\section{$L$-uncoupling from case (b) to case (d) in an $l$ complex}

\subsection{Model, conventions and result}

An $l$ complex is the set of states that a Rydberg electron of fixed principal quantum number $n$ and orbital angular momentum $l$ forms with a rotating diatomic core. We take the core to be a rigid rotor in a $\Sigma^+$ state, with axis $\hat{\mathbf u}$, rotational angular momentum $\mathbf R$ and rotational constant $B>0$, which is an energy. Spin-dependent interactions are left out, and angular momenta are measured in units of $\hbar$. The total angular momentum without spin, $\mathbf N=\mathbf R+\mathbf l$, has the conserved quantum numbers $N$ and $M$. The electron has one radial function for the whole complex, so its state is a combination of the spherical harmonics $Y_{lm}(\hat{\mathbf r})$ of its direction.

The core acts on the electron through an axially symmetric operator $H_{\rm el}$, which takes the value $T_\Lambda$ when $\mathbf l\cdot\hat{\mathbf u}=\Lambda$. Here $\Lambda$ is signed, and reflection in a plane through the axis gives $T_{-\Lambda}=T_\Lambda$. The Hamiltonian is
\begin{equation}
H=H_{\rm el}+B(\mathbf N-\mathbf l)^2,\qquad
T_\Lambda=-\frac{\mathrm{Ry}}{(n-\mu_\Lambda)^2}.
\label{eq:H}
\end{equation}
The second relation defines the quantum defects $\mu_\Lambda$. Ry is the Rydberg energy, and energies are counted from the ionisation limit with a non-rotating core.

We use Condon--Shortley phases. The active rotation $\Omega$, with Euler angles $(\phi,\theta,\chi)$, carries the laboratory axes into the molecular axes $\mathbf e_x,\mathbf e_y,\mathbf e_z=\hat{\mathbf u}$. Its Wigner matrix is $D^N(\Omega)=e^{-i\phi j_z}e^{-i\theta j_y}e^{-i\chi j_z}$, where the $j_a$ are the standard matrices of angular momentum $N$. The direction of the electron in the molecular frame is $\hat{\mathbf r}'=\Omega^{-1}\hat{\mathbf r}$. The case (b) functions are
\begin{equation}
\psi_\Lambda=\sqrt{\frac{2N+1}{4\pi}}\,D^{N*}_{M\Lambda}(\Omega)\,Y_{l\Lambda}(\hat{\mathbf r}'),
\qquad |\Lambda|\le\lambda=\min(N,l).
\label{eq:psi}
\end{equation}
At fixed $\hat{\mathbf r}$ the two factors vary as $e^{i\Lambda\chi}$ and $e^{-i\Lambda\chi}$. Thus $\psi_\Lambda$ is a function of $\hat{\mathbf u}$ and $\hat{\mathbf r}$, and the set is orthonormal on integration over these two directions. The symmetrised functions are
\begin{equation}
\psi_0^+=\psi_0,\qquad
\psi_\Lambda^\pm=\frac{\psi_\Lambda\pm\psi_{-\Lambda}}{\sqrt2}\quad(\Lambda>0),
\label{eq:sym}
\end{equation}
called $\Sigma^+$, $\Pi^\pm$ and $\Delta^\pm$ for $\Lambda=0,1,2$. In case (b) the eigenstates of $H$ have definite $|\Lambda|$, and in case (d) they have definite $R$. Three statements are to be proved.

\emph{First}, $H$ is tridiagonal in the basis \eqref{eq:psi}, with
\begin{align}
H_{\Lambda\Lambda}&=T_\Lambda+B\,[N(N+1)+l(l+1)-2\Lambda^2],\label{eq:diag}\\
H_{\Lambda+1,\Lambda}&=-B\sqrt{N(N+1)-\Lambda(\Lambda+1)}\,\sqrt{l(l+1)-\Lambda(\Lambda+1)}.\label{eq:off}
\end{align}
In the basis \eqref{eq:sym} it separates into a plus and a minus block with the same elements, except that the $\Sigma^+$--$\Pi^+$ element is multiplied by $\sqrt2$. For $l=2$ and $N\ge2$, with $\xi=N(N+1)$, the plus block in the order $\Sigma^+,\Pi^+,\Delta^+$ is
\begin{equation}
H^+=\begin{pmatrix}
T_0+B(\xi+6)&-2B\sqrt{3\xi}&0\\
-2B\sqrt{3\xi}&T_1+B(\xi+4)&-2B\sqrt{\xi-2}\\
0&-2B\sqrt{\xi-2}&T_2+B(\xi-2)
\end{pmatrix},
\label{eq:block}
\end{equation}
and the minus block $H^-$ is its lower right $2\times2$ submatrix.

\emph{Second}, when all $T_\Lambda$ equal one value $T$, the eigenvalues are
\begin{equation}
E_R=T+BR(R+1),\qquad R=|N-l|,\dots,N+l.
\label{eq:ER}
\end{equation}
The level $R$ belongs to the plus block for even $N+l-R$ and to the minus block for odd $N+l-R$.

\emph{Third}, the passage between the two cases can be located. For a given level, let $w_b$ be its squared overlap with the state that it becomes as $B\to0$, and $w_d$ that with the state that it becomes at zero splitting. We define the transition by $w_b=w_d$. In the minus block of a $d$ complex, with $S=T_2-T_1$, it occurs at
\begin{equation}
2B(2N+1)=|S|.
\label{eq:cross}
\end{equation}
To first order in $\mu_\Lambda/n$, Eq.~\eqref{eq:H} gives $T_\Lambda=-\mathrm{Ry}/n^2-2\,\mathrm{Ry}\,\mu_\Lambda/n^3$, and the condition becomes
\begin{equation}
4B\left(N+\tfrac12\right)\simeq\frac{2\,\mathrm{Ry}\,|\mu_1-\mu_2|}{n^3}.
\label{eq:crossmu}
\end{equation}

\subsection{First derivation: operator algebra in the molecular frame}

\paragraph{Components along the molecular axes.}
We treat $\Omega$ and $\hat{\mathbf r}'$ as independent variables. The components $l_a=\mathbf e_a\cdot\mathbf l$ act on $\hat{\mathbf r}'$ at fixed $\Omega$. With $l_\pm=l_x\pm il_y$,
\begin{equation}
l_zY_{l\Lambda}=\Lambda Y_{l\Lambda},\qquad
l_\pm Y_{l\Lambda}=\sqrt{l(l+1)-\Lambda(\Lambda\pm1)}\;Y_{l,\Lambda\pm1}.
\label{eq:lpm}
\end{equation}
The component $N_a=\mathbf e_a\cdot\mathbf N$ generates a rigid rotation of core and electron about $\mathbf e_a$. This changes $\Omega$ and leaves $\hat{\mathbf r}'$ fixed, so $N_a$ commutes with each $l_b$. A rotation through $\epsilon$ about a molecular axis multiplies $\Omega$ from the right, and $D^N$ becomes $D^Ne^{-i\epsilon j_a}$. Applying $N_a=-i\,d/d\epsilon$ to the complex conjugate at $\epsilon=0$ gives
\begin{equation}
N_aD^{N*}_{M\Lambda}=\sum_K D^{N*}_{MK}\,(j_a)^*_{K\Lambda}.
\label{eq:Na}
\end{equation}
The matrices $j_x$ and $j_z$ are real and $j_y$ is imaginary. Hence $N_x,N_y,N_z$ are represented by $j_x,-j_y,j_z$, and their commutator has the reversed sign, $[N_x,N_y]=-iN_z$. The operators $N_\pm=N_x\pm iN_y$ are represented by $j_\mp$:
\begin{equation}
N_zD^{N*}_{M\Lambda}=\Lambda D^{N*}_{M\Lambda},\qquad
N_\mp D^{N*}_{M\Lambda}=\sqrt{N(N+1)-\Lambda(\Lambda\pm1)}\;D^{N*}_{M,\Lambda\pm1}.
\label{eq:Npm}
\end{equation}

\paragraph{Matrix elements.}
Since $\mathbf l$ commutes with the axes $\mathbf e_a$, the scalar product $\mathbf l\cdot\mathbf N$ equals $\sum_a l_aN_a$, and
\begin{equation}
(\mathbf N-\mathbf l)^2=\mathbf N^2+\mathbf l^2-2N_zl_z-(N_-l_++N_+l_-).
\label{eq:square}
\end{equation}
The first three terms are diagonal in the functions \eqref{eq:psi} and, together with $H_{\rm el}$, give Eq.~\eqref{eq:diag}. The last term, multiplied by $B$, is the $L$-uncoupling operator. By Eqs.~\eqref{eq:lpm} and \eqref{eq:Npm}, $N_-l_+$ raises $\Lambda$ by one in both factors of $\psi_\Lambda$, and $N_+l_-$ lowers it in both. The product of the two ladder coefficients, with the factor $-B$, is Eq.~\eqref{eq:off}.

The product $\Lambda(\Lambda+1)$ is unchanged by $\Lambda\to-\Lambda-1$, so $H_{-\Lambda',-\Lambda}=H_{\Lambda'\Lambda}$. The matrix commutes with the reversal of $\Lambda$ and has no elements between plus and minus functions. For positive $\Lambda$ and $\Lambda'$ the element within a block is $H_{\Lambda'\Lambda}\pm H_{\Lambda',-\Lambda}$, and the second term vanishes because its indices differ by at least two. The $\Sigma^+$ function couples to both components of $\Pi^+$:
\begin{equation}
\langle\psi_1^+|H|\psi_0^+\rangle=\frac{H_{10}+H_{-1,0}}{\sqrt2}
=-\sqrt2\,B\sqrt{N(N+1)\,l(l+1)}.
\label{eq:root2}
\end{equation}
This proves the first statement.

\paragraph{Spectrum at zero splitting.}
Put $T_\Lambda=T$ and $E=T+B\kappa$, and write the coefficients of an eigenvector as
\begin{equation}
c_\Lambda=(-1)^\Lambda g_\Lambda\,p(\Lambda),\qquad
g_\Lambda=[(N+\Lambda)!\,(N-\Lambda)!\,(l+\Lambda)!\,(l-\Lambda)!]^{-1/2}.
\end{equation}
The factorisation $N(N+1)-\Lambda(\Lambda+1)=(N-\Lambda)(N+\Lambda+1)$ and its counterpart for $l$ give
\begin{equation}
H_{\Lambda,\Lambda\pm1}\,\frac{g_{\Lambda\pm1}}{g_\Lambda}=-B(N\mp\Lambda)(l\mp\Lambda).
\end{equation}
The square roots have disappeared, and the eigenvalue problem is the difference equation $\mathcal Kp=\kappa p$, with
\begin{align}
(\mathcal Kp)(\Lambda)={}&[N(N+1)+l(l+1)-2\Lambda^2]\,p(\Lambda)\nonumber\\
&+(Nl+\Lambda^2)\,[p(\Lambda+1)+p(\Lambda-1)]\nonumber\\
&-(N+l)\Lambda\,[p(\Lambda+1)-p(\Lambda-1)].
\label{eq:diffeq}
\end{align}
At $\Lambda=\pm\lambda$ the coefficient of the value outside the range vanishes. A function on the $2\lambda+1$ allowed points can therefore be identified with its interpolating polynomial, of degree at most $2\lambda$.

Take $p=\Lambda^k$. The sum in the second line is $2\Lambda^k+k(k-1)\Lambda^{k-2}+\dots$, and the difference in the third is $2k\Lambda^{k-1}+\dots$. The terms in $\Lambda^{k+2}$ cancel, and the coefficient of $\Lambda^k$ is
\begin{align}
\kappa_k&=N(N+1)+l(l+1)+2Nl+k(k-1)-2k(N+l)\nonumber\\
&=(N+l-k)(N+l-k+1).
\end{align}
The remaining terms have degrees $k-2,k-4,\dots$. Thus $\mathcal K$ is triangular in the basis $1,\Lambda,\dots,\Lambda^{2\lambda}$, and its eigenvalues are the $\kappa_k$ with $k=0,\dots,2\lambda$. With $R=N+l-k$ they are $R(R+1)$, and $R$ runs from $N+l$ down to $|N-l|$. The eigenpolynomial of degree $k$ has parity $(-1)^k$ in $\Lambda$, while $(-1)^\Lambda g_\Lambda$ is even. Even $k$ therefore belongs to the plus block and odd $k$ to the minus block, which proves the second statement.

\paragraph{The transition.}
For $l=2$ and $N\ge2$ the minus block is
\begin{equation}
H^-=\frac{T_1+T_2}{2}+B(\xi+1)-\frac12
\begin{pmatrix}S-6B&4B\sqrt{\xi-2}\\4B\sqrt{\xi-2}&6B-S\end{pmatrix}.
\end{equation}
Its lower eigenvector is $\cos\vartheta\,\psi_1^-+\sin\vartheta\,\psi_2^-$. The mixing angle $\vartheta$ and the gap $G$ between the two levels follow from
\begin{equation}
G\,(\cos2\vartheta,\sin2\vartheta)=S\,(1,0)+\bigl(-6B,\,4B\sqrt{\xi-2}\bigr).
\label{eq:vec}
\end{equation}
The first vector on the right is electronic and the second rotational. Because $36+16(\xi-2)=4(2N+1)^2$, the second has length $W=2B(2N+1)$. Its polar angle $2\vartheta_d$, with $\cos2\vartheta_d=-3/(2N+1)$, gives the mixing angle at zero splitting. The squared length of the sum is
\begin{equation}
G^2=S^2-12BS+W^2.
\label{eq:G}
\end{equation}

For $S>0$ the lower level becomes $\Pi^-$ as $B\to0$, so $w_b=\cos^2\vartheta$ and $w_d=\cos^2(\vartheta_d-\vartheta)$. Projecting Eq.~\eqref{eq:vec} on the directions of its two terms gives
\begin{equation}
w_b=\frac12+\frac{S-6B}{2G},\qquad
w_d=\frac12+\frac{W-6BS/W}{2G}.
\label{eq:w}
\end{equation}
The upper level has the same weights, since it and its two limits are the orthogonal complements of the lower ones. The weights are equal when the sum in Eq.~\eqref{eq:vec} bisects the angle between its terms. For two non-parallel vectors this happens if and only if their lengths are equal, that is, at $W=S$. For $S<0$ the electronic vector is $|S|(-1,0)$, and the same argument gives $W=|S|$. This proves Eq.~\eqref{eq:cross}.

The two limits follow from Eq.~\eqref{eq:w}. For $S\gg W$ the admixture of the other case (b) state is $1-w_b\simeq4B^2(\xi-2)/S^2$. For $W\gg S$ at large $N$ the admixture of the other case (d) state is $1-w_d\simeq S^2/4W^2$, while $w_b$ tends to $1/2$.

\subsection{Second derivation: coupling in the laboratory frame}

\paragraph{Case (d) functions.}
We now start from a free rotor and an electron, both referred to the laboratory axes. The rotor has eigenfunctions $Y_{Rm_R}(\hat{\mathbf u})$ and energies $BR(R+1)$. Clebsch--Gordan coupling gives the functions of definite $N$ and $M$,
\begin{equation}
\Phi_R^{M}(\hat{\mathbf u},\hat{\mathbf r})=\sum_{m_R,m}\langle R\,m_R,l\,m|N\,M\rangle\,
Y_{Rm_R}(\hat{\mathbf u})\,Y_{lm}(\hat{\mathbf r}).
\label{eq:Phi}
\end{equation}
The triangle rule allows $R=|N-l|,\dots,N+l$. The operator $(\mathbf N-\mathbf l)^2=\mathbf R^2$ acts on the rotor factor and has the value $R(R+1)$ in each term. When all $T_\Lambda$ equal $T$, the operator $H_{\rm el}$ is $T$ times the identity, and the spectrum \eqref{eq:ER} follows at once. It remains to find the relation of these functions to those of case (b).

\paragraph{Frame transformation.}
Under a simultaneous rotation of their two arguments the functions \eqref{eq:Phi} transform with angular momentum $N$. The rotation $\Omega$ takes the pair $(\hat{\mathbf z},\hat{\mathbf r}')$, where $\hat{\mathbf z}$ is the laboratory polar axis, into $(\hat{\mathbf u},\hat{\mathbf r})$. Hence
\begin{equation}
\Phi_R^{M}(\hat{\mathbf u},\hat{\mathbf r})=\sum_\Lambda D^{N*}_{M\Lambda}(\Omega)\,
\Phi_R^{\Lambda}(\hat{\mathbf z},\hat{\mathbf r}').
\label{eq:law}
\end{equation}
On the polar axis $Y_{Rm_R}$ equals $\sqrt{(2R+1)/4\pi}$ for $m_R=0$ and vanishes otherwise. One term of Eq.~\eqref{eq:Phi} survives on the right, the one with $m=\Lambda$. Comparing with Eq.~\eqref{eq:psi} and dropping the label $M$, we obtain $\Phi_R=\sum_\Lambda U_{\Lambda R}\psi_\Lambda$, with
\begin{equation}
U_{\Lambda R}=\sqrt{\frac{2R+1}{2N+1}}\,\langle R\,0,l\,\Lambda|N\,\Lambda\rangle
=(-1)^{l+\Lambda}\langle N\,{-\Lambda},l\,\Lambda|R\,0\rangle.
\label{eq:U}
\end{equation}
The second form uses the symmetry of the coefficients under exchange of $R$ and $N$. It shows that $U$ is, up to signs of rows, the coupling matrix of angular momenta $N$ and $l$ at total projection zero. So $U$ is real and orthogonal, and the Hamiltonian in the case (d) basis is
\begin{equation}
\langle\Phi_{R'}|H|\Phi_R\rangle=BR(R+1)\,\delta_{R'R}+\sum_\Lambda U_{\Lambda R'}T_\Lambda U_{\Lambda R}.
\label{eq:Hd}
\end{equation}

Reversing all projections in a Clebsch--Gordan coefficient gives
\begin{equation}
U_{-\Lambda,R}=(-1)^{N+l-R}\,U_{\Lambda R}.
\label{eq:Usym}
\end{equation}
Thus $\Phi_R$ is a combination of plus functions for even $N+l-R$ and of minus functions for odd $N+l-R$. Since $T_{-\Lambda}=T_\Lambda$, the sum in Eq.~\eqref{eq:Hd} vanishes for odd $R-R'$, and the two sets do not mix. This completes the second statement. Inversion multiplies $\Phi_R$ by $(-1)^{R+l}$, so the plus and minus blocks have the parities $\pm(-1)^N$.

\paragraph{Matrix elements in case (b).}
In the basis $\psi_\Lambda$ the operator $H_{\rm el}$ is diagonal by definition. The rotational energy has the matrix $BK$, where
\begin{equation}
K_{\Lambda'\Lambda}=\sum_R U_{\Lambda'R}\,R(R+1)\,U_{\Lambda R}.
\label{eq:K}
\end{equation}
To do the sum, introduce two auxiliary angular momenta $\mathbf J_1$ and $\mathbf J_2$, of magnitudes $N$ and $l$, which commute with each other and obey the ordinary commutation rules. By the second form of Eq.~\eqref{eq:U}, the sum is the spectral decomposition of $(\mathbf J_1+\mathbf J_2)^2$ between uncoupled states:
\begin{equation}
K_{\Lambda'\Lambda}=(-1)^{\Lambda'-\Lambda}\,
\langle N\,{-\Lambda'},l\,\Lambda'|(\mathbf J_1+\mathbf J_2)^2|N\,{-\Lambda},l\,\Lambda\rangle.
\end{equation}
The operator is $\mathbf J_1^2+\mathbf J_2^2+2J_{1z}J_{2z}+J_{1-}J_{2+}+J_{1+}J_{2-}$. Its diagonal element is $N(N+1)+l(l+1)-2\Lambda^2$, which gives Eq.~\eqref{eq:diag}. The term $J_{1-}J_{2+}$ takes the projections $(-\Lambda,\Lambda)$ to $(-\Lambda-1,\Lambda+1)$, with the coefficient
\begin{equation}
\sqrt{N(N+1)-(-\Lambda)(-\Lambda-1)}\,\sqrt{l(l+1)-\Lambda(\Lambda+1)}.
\end{equation}
The phase in front is then $-1$, and Eq.~\eqref{eq:off} results. No term changes $\Lambda$ by more than one.

By Eq.~\eqref{eq:Usym}, the coefficient of a symmetrised function in a $\Phi_R$ of its own block is $\sqrt2\,U_{\Lambda R}$ for $\Lambda>0$ and $U_{0R}$ for $\Lambda=0$. For positive $\Lambda$ and $\Lambda'$, twice the sum \eqref{eq:K} over one block is $K_{\Lambda'\Lambda}\pm K_{\Lambda',-\Lambda}=K_{\Lambda'\Lambda}$. For the $\Sigma^+$--$\Pi^+$ element the sum over the plus block can be extended to all $R$, because $U_{0R}=0$ in the minus block, and it equals $\sqrt2\,K_{10}$. This proves the first statement.

\paragraph{The transition.}
For $l=2$ and $N\ge2$ the minus block contains $R=N-1$ and $R=N+1$. Inserting the Clebsch--Gordan coefficients in Eq.~\eqref{eq:U} gives
\begin{equation}
\Phi_{N-1}=-\frac{\sqrt{N-1}\,\psi_1^-+\sqrt{N+2}\,\psi_2^-}{\sqrt{2N+1}},\qquad
\Phi_{N+1}=\frac{\sqrt{N+2}\,\psi_1^--\sqrt{N-1}\,\psi_2^-}{\sqrt{2N+1}}.
\label{eq:Um}
\end{equation}
The two rotor energies differ by $B[(N+1)(N+2)-N(N-1)]=2B(2N+1)=W$. The rotational scale in Eq.~\eqref{eq:cross} is therefore the interval between core levels two units of $R$ apart; the level between them has the opposite parity.

Let $P$ project on $\psi_2^-$ and $Q$ on $\Phi_{N+1}$. Within the block,
\begin{equation}
H^-=E_0+SP+WQ,\qquad q=\operatorname{tr}PQ=\frac{N-1}{2N+1},
\label{eq:proj}
\end{equation}
where $E_0=T_1+BN(N-1)$. The operator $SP+WQ$ has trace $S+W$ and determinant $SW(1-q)$. The lower eigenvalue and the gap are then
\begin{equation}
E_<=E_0+\tfrac12(S+W-G),\qquad G^2=(S-W)^2+4SWq.
\end{equation}
Take $S>0$, and regard $S$ and $W$ as independent parameters at fixed $q$. By the Hellmann--Feynman theorem, the derivatives of $E_<$ with respect to them are the expectation values of $P$ and $Q$, which are $1-w_b$ and $1-w_d$. Hence
\begin{equation}
w_b=\frac12+\frac{S-W+2Wq}{2G},\qquad
w_d=\frac12+\frac{W-S+2Sq}{2G},
\end{equation}
and their difference is
\begin{equation}
w_b-w_d=\frac{(1-q)(S-W)}{G}.
\label{eq:wdiff}
\end{equation}
The level is nearer to case (b) for $W<S$ and nearer to case (d) for $W>S$. For $S<0$ we let $P$ project on $\psi_1^-$ instead, which shifts $E_0$ and replaces $S$ by $|S|$ and $q$ by $1-q$. This proves Eq.~\eqref{eq:cross}. With the value of $q$ in Eq.~\eqref{eq:proj}, the gap and the weights coincide with Eqs.~\eqref{eq:G} and \eqref{eq:w}.

The zero of Eq.~\eqref{eq:wdiff} is independent of $q$ for $0<q<1$. The plus block of a $p$ complex with $N\ge1$ also contains $R=N\pm1$, and its non-zero coupling \eqref{eq:root2} ensures $0<q<1$. Equation~\eqref{eq:cross} therefore holds there too, with $S=T_1-T_0$.

\subsection{A model of the $3d$ complex of H$_2$}

We take $n=3$, $l=2$ and a $\Sigma_g^+$ core with two protons at an assumed separation $r=2\,a_0$, where $a_0$ is the Bohr radius. The assumed quantum defects are $\mu_0=0.04$, $\mu_1=0.02$ and $\mu_2=-0.04$. All numbers below belong to this model. Exchange of the protons reverses $\hat{\mathbf u}$ and multiplies $\Phi_R$ by $(-1)^R$. The Pauli principle then assigns total nuclear spin 0 to a block with even $R$ and spin 1 to a block with odd $R$, so no level of either block is excluded.

With the proton mass $m_p$, the rotational constant is $B=\hbar^2/(m_pr^2)$, or $B/hc=29.88$ cm$^{-1}$. Equation~\eqref{eq:H} gives $(T_1-T_0)/hc=167.6$ cm$^{-1}$ and $S/hc=483.0$ cm$^{-1}$. Treating $N$ as continuous, Eq.~\eqref{eq:cross} places the transition in the minus block at
\begin{equation}
N_*=\frac{S}{4B}-\frac12=3.54,
\end{equation}
and the first-order form \eqref{eq:crossmu} places it at 3.58. Accordingly, the weights in Table~\ref{tab:w} change order between $N=3$ and $N=4$.

The table also gives the weights of $\Sigma^+$ and of $\Phi_{N-2}$ in the lowest plus level, found by diagonalising Eq.~\eqref{eq:block}. These are its two limits, because $T_0$ is the lowest term and a real symmetric tridiagonal matrix with non-zero couplings has no degenerate eigenvalues. This level is nearer to case (d) at each $N$ listed, so the two blocks of one complex need not change case at the same $N$.

\begin{table}[ht]
\centering
\caption{The model $3d$ complex: rotor interval $W$, gap $G$ and weights in the minus block, and weights in the lowest plus level.}
\label{tab:w}
\begin{tabular}{rrrcccc}
\hline
 & \multicolumn{4}{c}{minus block} & \multicolumn{2}{c}{lowest plus level}\\
$N$ & $W/hc$ (cm$^{-1}$) & $G/hc$ (cm$^{-1}$) & $w_b$ & $w_d$ & $w_b$ & $w_d$\\
\hline
2 & 298.8 & 386.5 & 0.893 & 0.512 & 0.574 & 0.675\\
3 & 418.4 & 484.9 & 0.813 & 0.718 & 0.526 & 0.828\\
4 & 537.9 & 591.1 & 0.757 & 0.819 & 0.497 & 0.892\\
10 & 1255.1 & 1278.8 & 0.619 & 0.964 & 0.432 & 0.978\\
\hline
\end{tabular}
\end{table}

By Eq.~\eqref{eq:crossmu}, $N_*+\tfrac12$ falls as $n^{-3}$ at fixed defects. With the same $B$ and defects, $n=4$ gives $S/hc=204.2$ cm$^{-1}$. This is less than $W/hc$ at $N=2$, so the minus block of that complex is nearer to case (d) for all $N\ge2$.

The angular momentum $N$ is varied continuously in the figure, which shows the minus-block weights of Eq.~\eqref{eq:w} for $n=3$ and $n=4$ at fixed $B/hc=29.88$ cm$^{-1}$, $\mu_1=0.02$ and $\mu_2=-0.04$. For $n=3$ the falling $w_b$ crosses the rising $w_d$ at $N_*=3.54$, whereas for $n=4$ the weight $w_d$ is already the larger one at $N=2$. In both complexes $w_d$ approaches 1 at large $N$, while $w_b$ falls only to $1/2$.

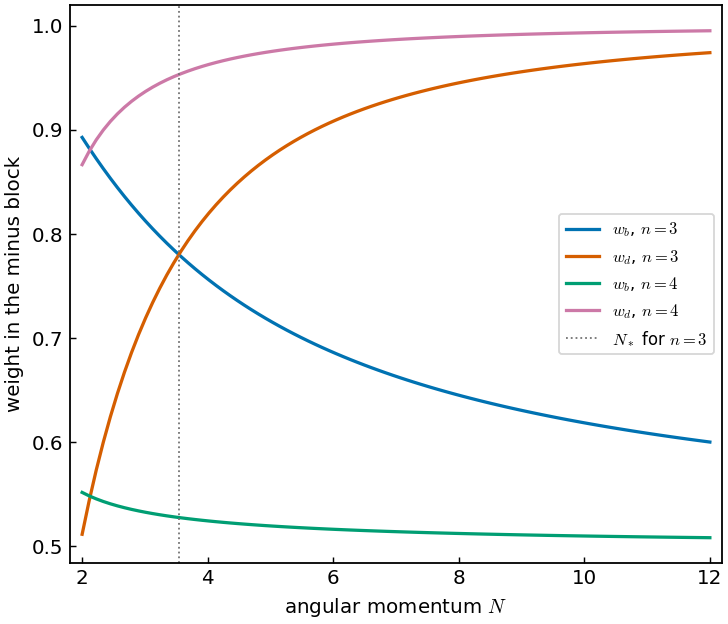

\subsection{What each route assumes}

\paragraph{Common premises.}
Both routes work in a space of fixed $n$, $l$ and core state, with one radial function; couplings to other Rydberg complexes and to other vibrational levels are set to zero. The core is a rigid $\Sigma^+$ rotor with a single constant $B$, and no spin enters $H$. The operator $H_{\rm el}$ has axial and reflection symmetry and is independent of $N$. Neither route expands in the ratio of rotational to electronic energies. The quantum-defect form of $T_\Lambda$ and the condition $|\mu_\Lambda|\ll n$ enter in the step from Eq.~\eqref{eq:cross} to Eq.~\eqref{eq:crossmu}.

\paragraph{The molecular-frame route.}
This route takes the electronic states of different $\Lambda$ to be the components of one angular momentum $l$, connected by the ladder coefficients \eqref{eq:lpm}. This is the hypothesis of pure precession. It also needs the action \eqref{eq:Na} of the molecular components of $\mathbf N$, from which their reversed commutation rule follows. It uses no coupling coefficients and no free-rotor states: the number $R$, its range and its distribution over the blocks come out of the degree of a polynomial. The cancellation of $\Lambda^{k+2}$ in Eq.~\eqref{eq:diffeq} rests on the same $B$ appearing in the diagonal and off-diagonal elements. The transition is found from the explicit $2\times2$ matrix.

\paragraph{The laboratory-frame route.}
This route takes the space of states to be the product of those of a free rotor and of an electron of angular momentum $l$, with the rotational energy acting on the rotor. It uses the triangle rule, the orthogonality, symmetries and values of the Clebsch--Gordan coefficients, and the transformation law \eqref{eq:law}. It uses no molecular components of $\mathbf N$. The energies $BR(R+1)$ are its starting point, and the tridiagonal form in $\Lambda$ is its result. The transition is found from a two-state block with $0<q<1$ and $G>0$, the last being the condition for applying the Hellmann--Feynman theorem.

\paragraph{Conventions.}
The minus sign in Eq.~\eqref{eq:off} comes from the cross term of Eq.~\eqref{eq:square} in the first route and from the phase in Eq.~\eqref{eq:U} in the second. The signs agree because both refer to the basis \eqref{eq:psi}. Replacing $\psi_\Lambda$ by $(-1)^\Lambda\psi_\Lambda$ reverses every off-diagonal element and leaves energies and weights unchanged. The numerical factor in Eq.~\eqref{eq:cross} belongs to the definition $w_b=w_d$ and to a two-state block with $R=N\pm1$.